\section{Upper temperature of congruent evaporation: limits and scaling}

\subsection{Premises and criterion}

A solid compound MX of fixed composition evaporates into vacuum by
\begin{equation}
\mathrm{MX(s)} \rightleftharpoons \mathrm{M(g)}+\tfrac12\,\mathrm{X_2(g)},\qquad
K(T)=p_{\mathrm M}\,p_{\mathrm{X_2}}^{1/2}.
\label{eq:K}
\end{equation}
Here $K$ has the dimension of pressure to the power $3/2$, and the solid has unit activity. The vapour is ideal and consists of M and X$_2$. The surface is in local equilibrium, no molecule returns, and both evaporation coefficients are one. The Hertz--Knudsen law then gives the molecular fluxes
\begin{equation}
J_i=\frac{p_i}{\sqrt{2\pi m_i kT}} .
\label{eq:HK}
\end{equation}
Congruent evaporation removes equal numbers of M and X atoms, so $J_{\mathrm M}=2J_{\mathrm{X_2}}$. With $\mu=m_{\mathrm{X_2}}/m_{\mathrm M}$ this means $p_{\mathrm{X_2}}=\tfrac12\mu^{1/2}p_{\mathrm M}$. Insertion into \eqref{eq:K} gives
\begin{equation}
K=c\,p_{\mathrm M}^{3/2},\qquad c=2^{-1/2}\mu^{1/4},\qquad
p_{\mathrm{cg}}=(K/c)^{2/3},
\label{eq:cg}
\end{equation}
where $p_{\mathrm{cg}}$ is the metal pressure during congruent evaporation.

Let $p_L(T)$ be the vapour pressure of liquid M, taken as pure. The surface is stable against the liquid while $p_{\mathrm{cg}}<p_L$. The limit $T_c$ therefore obeys
\begin{equation}
K(T_c)=2^{-1/2}\left(\frac{m_{\mathrm{X_2}}}{m_{\mathrm M}}\right)^{1/4}
\left[p_L(T_c)\right]^{3/2}.
\label{eq:criterion}
\end{equation}
The distance from this limit is measured by $u=K/(c\,p_L^{3/2})$. For $u>1$ the metal vapour is supersaturated and droplets are thermodynamically favoured.

Constant enthalpies, counted per formula unit of MX and per atom of M, give
\begin{equation}
K=P_K^{3/2}e^{-H_K/kT},\qquad p_L=P_Le^{-H_L/kT}.
\label{eq:laws}
\end{equation}
With $\rho=P_K/P_L$ and $\Delta=H_K-\tfrac32H_L$ it follows that
\begin{equation}
\ln u=\Lambda-\frac{\Delta}{kT},\qquad
\Lambda=\tfrac32\ln\rho+\tfrac12\ln2-\tfrac14\ln\mu,\qquad
kT_c=\frac{\Delta}{\Lambda}.
\label{eq:Tc}
\end{equation}
A finite positive $T_c$ requires $\Delta$ and $\Lambda$ to have the same sign. If both are positive, $u$ rises with temperature and the liquid is favoured above $T_c$. If both are negative, it is favoured below $T_c$. For $\Delta>0>\Lambda$, $u$ stays below one at every temperature; for $\Delta<0<\Lambda$, it stays above one. The sections below take $\Delta>0$, $\Lambda>0$ and $H_L>0$.

\subsection{Dimensional analysis and the gallium arsenide setting}

The seven quantities $kT_c$, $H_K$, $H_L$, $P_K$, $P_L$, $m_{\mathrm{X_2}}$ and $m_{\mathrm M}$ involve three independent dimensions: energy, pressure and mass. They form four independent groups, so
\begin{equation}
\frac{kT_c}{H_L}=f\!\left(\frac{H_K}{H_L},\rho,\mu\right)
=\frac{H_K/H_L-3/2}{\tfrac32\ln\rho+\tfrac12\ln2-\tfrac14\ln\mu}.
\label{eq:dim}
\end{equation}
A common factor in both pressure prefactors leaves $T_c$ unchanged but multiplies every evaporation flux. A common factor in both enthalpies multiplies $T_c$. The enthalpies enter linearly, the prefactors and masses logarithmically.

For gallium arsenide in vacuum, M is Ga and X$_2$ is As$_2$, with masses 69.723 amu and 149.843 amu. The thermochemistry is that of a model compound with assumed parameters: $H_K=$ 4.6 eV, $H_L=$ 2.8 eV, $P_K=$ 2.5 × 10¹² Pa and $P_L=$ 10¹¹ Pa. All numerical results below belong to this model. They are
\begin{center}
\begin{tabular}{ll}
\hline
Quantity & Model value\\
\hline
$\mu$ & 2.15\\
$c$ & 0.856\\
$\Delta$ & 0.400 eV\\
$\Lambda$ & 4.98\\
$T_c$ & 931.4 K\\
$p_{\mathrm M}(T_c)$ & 7.07 × 10⁻⁵ Pa\\
$p_{\mathrm{X_2}}(T_c)$ & 5.18 × 10⁻⁵ Pa\\
$J_{\mathrm M}(T_c)$ & 7.31 × 10¹³ cm$^{-2}$\,s$^{-1}$\\
\hline
\end{tabular}
\end{center}

\subsection{Temperature near and far from the limit}

Put $t=(T-T_c)/T_c$. Equation \eqref{eq:Tc} becomes $\ln u=\Lambda t/(1+t)$, and the supersaturation ratio is $S=p_{\mathrm{cg}}/p_L=u^{2/3}$. For small $t$,
\begin{equation}
S=1+\tfrac23\Lambda t+\left(\tfrac29\Lambda^2-\tfrac23\Lambda\right)t^2+O(t^3).
\label{eq:S}
\end{equation}

Once liquid is present, assume that the whole surface is in equilibrium with it. Then $p_{\mathrm M}=p_L$ and $p_{\mathrm{X_2}}=K^2/p_L^2$. The ratio of X atoms to M atoms in the escaping flux is
\begin{equation}
\frac{2J_{\mathrm{X_2}}}{J_{\mathrm M}}
=\frac{2}{\mu^{1/2}}\frac{K^2}{p_L^3}=u^2 .
\label{eq:ratio}
\end{equation}
Metal therefore accumulates at the net rate per area
\begin{equation}
G=J_L\,(u^2-1),\qquad J_L=\frac{p_L}{\sqrt{2\pi m_{\mathrm M}kT}} .
\label{eq:G}
\end{equation}
Let $J_c=J_L(T_c)$ and $\lambda=H_L/kT_c$. The two factors expand as
\begin{equation}
\frac{J_L}{J_c}=1+\left(\lambda-\tfrac12\right)t+O(t^2),\qquad
u^2-1=2\Lambda t+2\Lambda(\Lambda-1)t^2+O(t^3).
\end{equation}
Their product is
\begin{equation}
G=2\Lambda J_c\,t\left[1+Bt+O(t^2)\right],\qquad
B=\Lambda+\lambda-\tfrac32 .
\label{eq:Gnear}
\end{equation}
For $B>0$, the first correction equals the linear term at $t=1/B$. In the model this lies 24.3 K above $T_c$. At 5 K above $T_c$, the linear term gives 3.91 × 10¹² cm$^{-2}$\,s$^{-1}$, the corrected form 4.72 × 10¹² cm$^{-2}$\,s$^{-1}$ and the full expression \eqref{eq:G} 4.80 × 10¹² cm$^{-2}$\,s$^{-1}$.

Where $u^2\gg1$, almost every metal atom released by decomposition stays behind:
\begin{equation}
G=J_Lu^2\left(1-u^{-2}\right).
\end{equation}
The accumulation rate equals the metal evaporation rate at $u^2=2$. This defines the hot crossover
\begin{equation}
T_+=\frac{T_c}{1-\ln2/(2\Lambda)},\qquad \Lambda>\tfrac12\ln2 .
\label{eq:Tplus}
\end{equation}
Since $u$ approaches $e^\Lambda$ as $T\to\infty$, a wide hot regime requires $e^{2\Lambda}\gg1$.

Below $T_c$, liquid already on the surface shrinks at $J_L(1-u^2)$. As the temperature falls, this rate approaches the free evaporation rate $J_L$ of the metal, with relative correction $-u^2$. The law for $p_L$ is continued here to all lower temperatures. Half of the free rate is reached at $u^2=1/2$, or $T_-=T_c/[1+\ln2/(2\Lambda)]$. The model gives $T_-=$ 870.9 K and $T_+=$ 1001.0 K.

\subsection{Masses, prefactors and enthalpies}

\paragraph{Mass ratio.} Let $\Lambda_1=\tfrac32\ln\rho+\tfrac12\ln2>0$ and $kT_1=\Delta/\Lambda_1$, the values for equal molecular masses. Then
\begin{equation}
T_c=\frac{T_1}{1-\ln\mu/(4\Lambda_1)}
=T_1\left[1+\frac{\ln\mu}{4\Lambda_1}+O\!\left((\ln\mu)^2\right)\right].
\label{eq:mass}
\end{equation}
A heavier X$_2$ molecule effuses more slowly at a given pressure. Balance then requires a higher X$_2$ pressure, which lowers $p_{\mathrm M}$ at fixed $K$ and raises $T_c$. The model has $T_1=$ 897.0 K; the first-order form gives $T_c=$ 930.1 K.

For $\mu\to0$,
\begin{equation}
kT_c=\frac{4\Delta}{|\ln\mu|}
\left[1-\frac{4\Lambda_1}{|\ln\mu|}+O\!\left(|\ln\mu|^{-2}\right)\right],
\end{equation}
and the crossover $|\ln\mu|=4\Lambda_1$ lies at $\mu=1/(4\rho^6)$. On the heavy side $T_c$ diverges at $\mu_*=4\rho^6$. With $\mu=\mu_*(1-\epsilon)$ and $0<\epsilon\ll1$,
\begin{equation}
kT_c=\frac{4\Delta}{\epsilon}\left[1-\frac{\epsilon}{2}+O(\epsilon^2)\right].
\end{equation}
Beyond $\mu_*$ evaporation remains congruent at every temperature. The two mass ratios are 1.02 × 10⁻⁹ and 9.77 × 10⁸ in the model.

\paragraph{Prefactor ratio.} The condition $\Lambda=0$ defines $\rho_*=c^{2/3}$, and
\begin{equation}
kT_c=\frac{2\Delta}{3\ln(\rho/\rho_*)}.
\label{eq:rho}
\end{equation}
Close to threshold, $\rho=\rho_*(1+\epsilon)$ gives
\begin{equation}
kT_c=\frac{2\Delta}{3\epsilon}\left[1+\frac{\epsilon}{2}+O(\epsilon^2)\right].
\end{equation}
For large $\rho$ the decrease is logarithmic:
\begin{equation}
kT_c=\frac{2\Delta}{3\ln\rho}
\left[1+\frac{2\ln c}{3\ln\rho}+O\!\left((\ln\rho)^{-2}\right)\right].
\end{equation}
The scale $\ln(\rho/\rho_*)=1$ separates the algebraic and logarithmic forms. It corresponds to $\rho=$ 2.45, against $\rho=$ 25 in the model.

\paragraph{Enthalpies.} At fixed $\Lambda$ and $H_L$, $T_c$ vanishes linearly as $H_K$ approaches $\tfrac32H_L$ from above:
\begin{equation}
kT_c=\frac{H_L}{\Lambda}\left(\frac{H_K}{H_L}-\frac32\right).
\end{equation}
This form has no higher correction. In the opposite regime, $H_K\gg H_L$,
\begin{equation}
kT_c=\frac{H_K}{\Lambda}\left(1-\frac{3H_L}{2H_K}\right),
\end{equation}
so the metal enthalpy supplies the leading correction. At $H_K=3H_L$ it removes half of the leading term.

The difference $\Delta$ also controls error propagation. At fixed prefactors,
\begin{equation}
\frac{\delta T_c}{T_c}=\frac{\delta H_K-\tfrac32\delta H_L}{\Delta}.
\label{eq:error}
\end{equation}
If instead $u$ is fixed at a reference temperature $T_r$, then
\begin{equation}
\frac1{T_c}=\frac1{T_r}+\frac{k\ln u(T_r)}{\Delta},\qquad
\frac{\partial\ln T_c}{\partial\ln\Delta}=1-\frac{T_c}{T_r}.
\label{eq:anchor}
\end{equation}
The first-order sensitivity vanishes when $T_r=T_c$. Raising $H_K$ by 0.1 eV shifts the model's $T_c$ by 233 K at fixed prefactors, but by −6.46 K if $u$(900 K) is held fixed.

\subsection{External supply of X$_2$}

Let an external X$_2$ flux $F$ strike the surface and be fully captured. Its equivalent pressure at the surface temperature is $p_F=F\sqrt{2\pi m_{\mathrm{X_2}}kT}$. Conservation of surface composition now requires $J_{\mathrm M}=2(J_{\mathrm{X_2}}-F)$, hence
\begin{equation}
p_{\mathrm{X_2}}=c^2p_{\mathrm M}+p_F .
\end{equation}
Setting $p_{\mathrm M}=p_L$ gives the new limit $T_F$:
\begin{equation}
u^2=1+\varphi,\qquad
\varphi(T)=\frac{p_F}{c^2p_L(T)}=\frac{2F}{J_L(T)} .
\label{eq:supply}
\end{equation}
Comparison with \eqref{eq:G} shows that $G(T_F)=2F$: the supplied X atoms consume the metal that would otherwise accumulate. At fixed $p_F$, the left side of $u^2=1+\varphi$ rises with temperature and the right side falls. A unique finite $T_F$ exists for $0<p_F<c^2P_L(e^{2\Lambda}-1)$.

\paragraph{Weak supply.} At fixed $p_F$, let $\varphi_c=\varphi(T_c)$ and $t_F=T_F/T_c-1$. Expansion of \eqref{eq:supply} gives
\begin{equation}
\varphi_c=2\Lambda t_F\left[1+B_pt_F+O(t_F^2)\right],\qquad
B_p=\Lambda+\lambda-1,
\end{equation}
and inversion yields
\begin{equation}
t_F=\frac{\varphi_c}{2\Lambda}
\left[1-\frac{B_p\varphi_c}{2\Lambda}+O(\varphi_c^2)\right].
\label{eq:weak}
\end{equation}
For $B_p>0$, the linear regime ends on the scale $\varphi_c=2\Lambda/B_p$, or $p_F=$ 1.33 × 10⁻⁵ Pa in the model. At $p_F=$ 10⁻⁶ Pa, equation \eqref{eq:weak} without its remainder raises the limit by 1.67 K; the root of \eqref{eq:supply} gives 1.68 K.

\paragraph{Strong supply.} For $\varphi\gg1$ the external pressure fixes $p_{\mathrm{X_2}}$. The condition $K=p_Lp_F^{1/2}$ gives
\begin{equation}
kT_\infty=\frac{H_K-H_L}
{\ln\!\left[\rho^{3/2}(P_L/p_F)^{1/2}\right]},
\label{eq:strong}
\end{equation}
provided that the logarithm is positive. The full condition is $K^2=p_L^2p_F(1+1/\varphi)$. Its logarithm reads
\begin{equation}
\frac{2(H_K-H_L)}{k}\left(\frac1{T_\infty}-\frac1{T_F}\right)
=\ln\!\left(1+\frac1\varphi\right),
\end{equation}
and the leading correction is
\begin{equation}
T_F-T_\infty\simeq
\frac{kT_\infty^2}{2(H_K-H_L)\,\varphi(T_\infty)} .
\label{eq:strongcorr}
\end{equation}
At $p_F=$ 0.1 Pa the model gives $T_\infty=$ 1120.4 K and a correction of 5.59 K; the root is $T_F=$ 1126.3 K.

The two sources of X$_2$ pressure are equal at $\varphi=1$. There $T_F=T_+$ and $p_F=c^2p_L(T_+)=$ 5.86 × 10⁻⁴ Pa. Between the end of the linear regime and this crossover, the evaporation balance still supplies more X$_2$ pressure than the external source, while the growth of $p_L$ bends the dependence of $T_F$ on $p_F$.

The full limit $T_F$ is compared with the strong-supply form $T_\infty$ and the unsupplied limit $T_c$ in the figure, as a function of $p_F$ at the model's fixed masses, $H_K=$ 4.6 eV, $H_L=$ 2.8 eV, $P_K=$ 2.5 × 10¹² Pa and $P_L=$ 10¹¹ Pa. With increasing supply, $T_F$ leaves $T_c$ and approaches $T_\infty$ from above. Where the two sources are equal, it still lies 16.4 K above $T_\infty$.

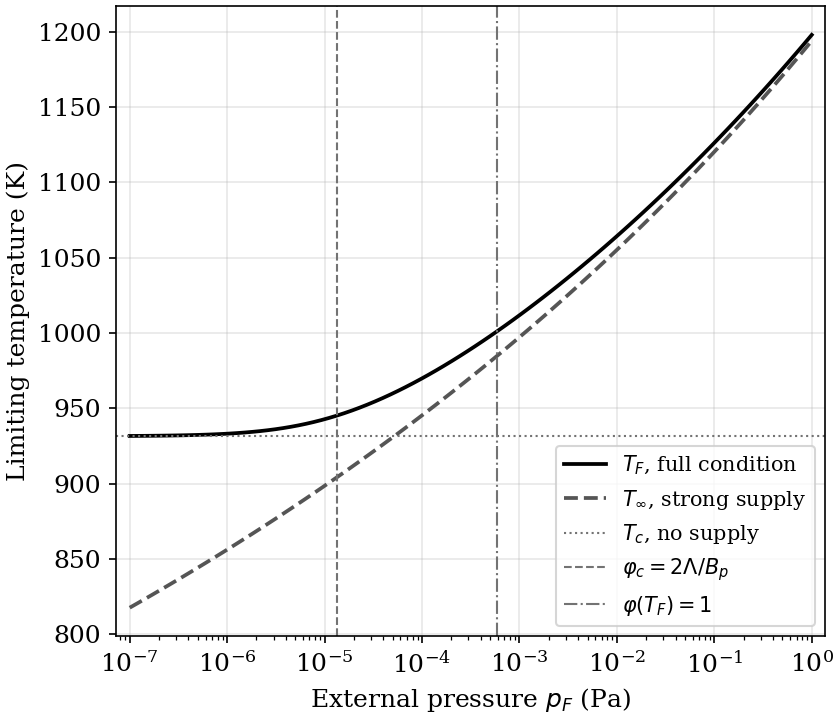

\subsection{Droplet radius}

Equation \eqref{eq:criterion} refers to a flat liquid surface. For a pure, incompressible droplet with radius of curvature $r$, atomic volume $\Omega$ and surface tension $\gamma$, the Kelvin relation replaces $p_L$ by $p_L\exp[2\gamma\Omega/(rkT)]$. At the limit,
\begin{equation}
\tfrac23\ln u=\frac{2\gamma\Omega}{rkT},\qquad
\ln u=\frac{\Delta}{k}\left(\frac1{T_c}-\frac1T\right).
\end{equation}
Multiplication by $kT$ and elimination of $\ln u$ give
\begin{equation}
T_c(r)=T_c\left(1+\frac{\ell}{r}\right),\qquad
\ell=\frac{3\gamma\Omega}{\Delta},
\label{eq:radius}
\end{equation}
for constant $\gamma$ and $\Omega$. Large droplets have the small shift $T_c\ell/r$. For $r\ll\ell$, the formal continuation gives $T_c(r)=(T_c\ell/r)(1+r/\ell)$. The crossover $r=\ell$ doubles the limiting temperature.

With an assumed surface tension of 0.7 J\,m$^{-2}$ and an assumed atomic volume of 2 × 10⁻²⁹ m$^3$, $\ell=$ 0.655 nm. A droplet with $r=$ 50 nm then has its limit 12.2 K above the flat-surface value.

\subsection{Crossovers in the model}

\begin{center}
\begin{tabular}{lll}
\hline
Control & Crossover & Value\\
\hline
Temperature, liquid shrinking & $u^2=1/2$ & 870.9 K\\
Temperature, liquid growing & $u^2=2$ & 1001.0 K\\
Linear accumulation & $t=1/B$ & 955.7 K\\
Light X$_2$ & $\mu=1/(4\rho^6)$ & 1.02 × 10⁻⁹\\
Prefactor ratio & $\rho=e\rho_*$ & 2.45\\
Decomposition enthalpy & $H_K=3H_L$ & 8.40 eV\\
Linear response to supply & $\varphi_c=2\Lambda/B_p$ & 1.33 × 10⁻⁵ Pa\\
Dominant X$_2$ source & $\varphi(T_F)=1$ & 5.86 × 10⁻⁴ Pa\\
Droplet radius & $r=\ell$ & 0.655 nm\\
\hline
\end{tabular}
\end{center}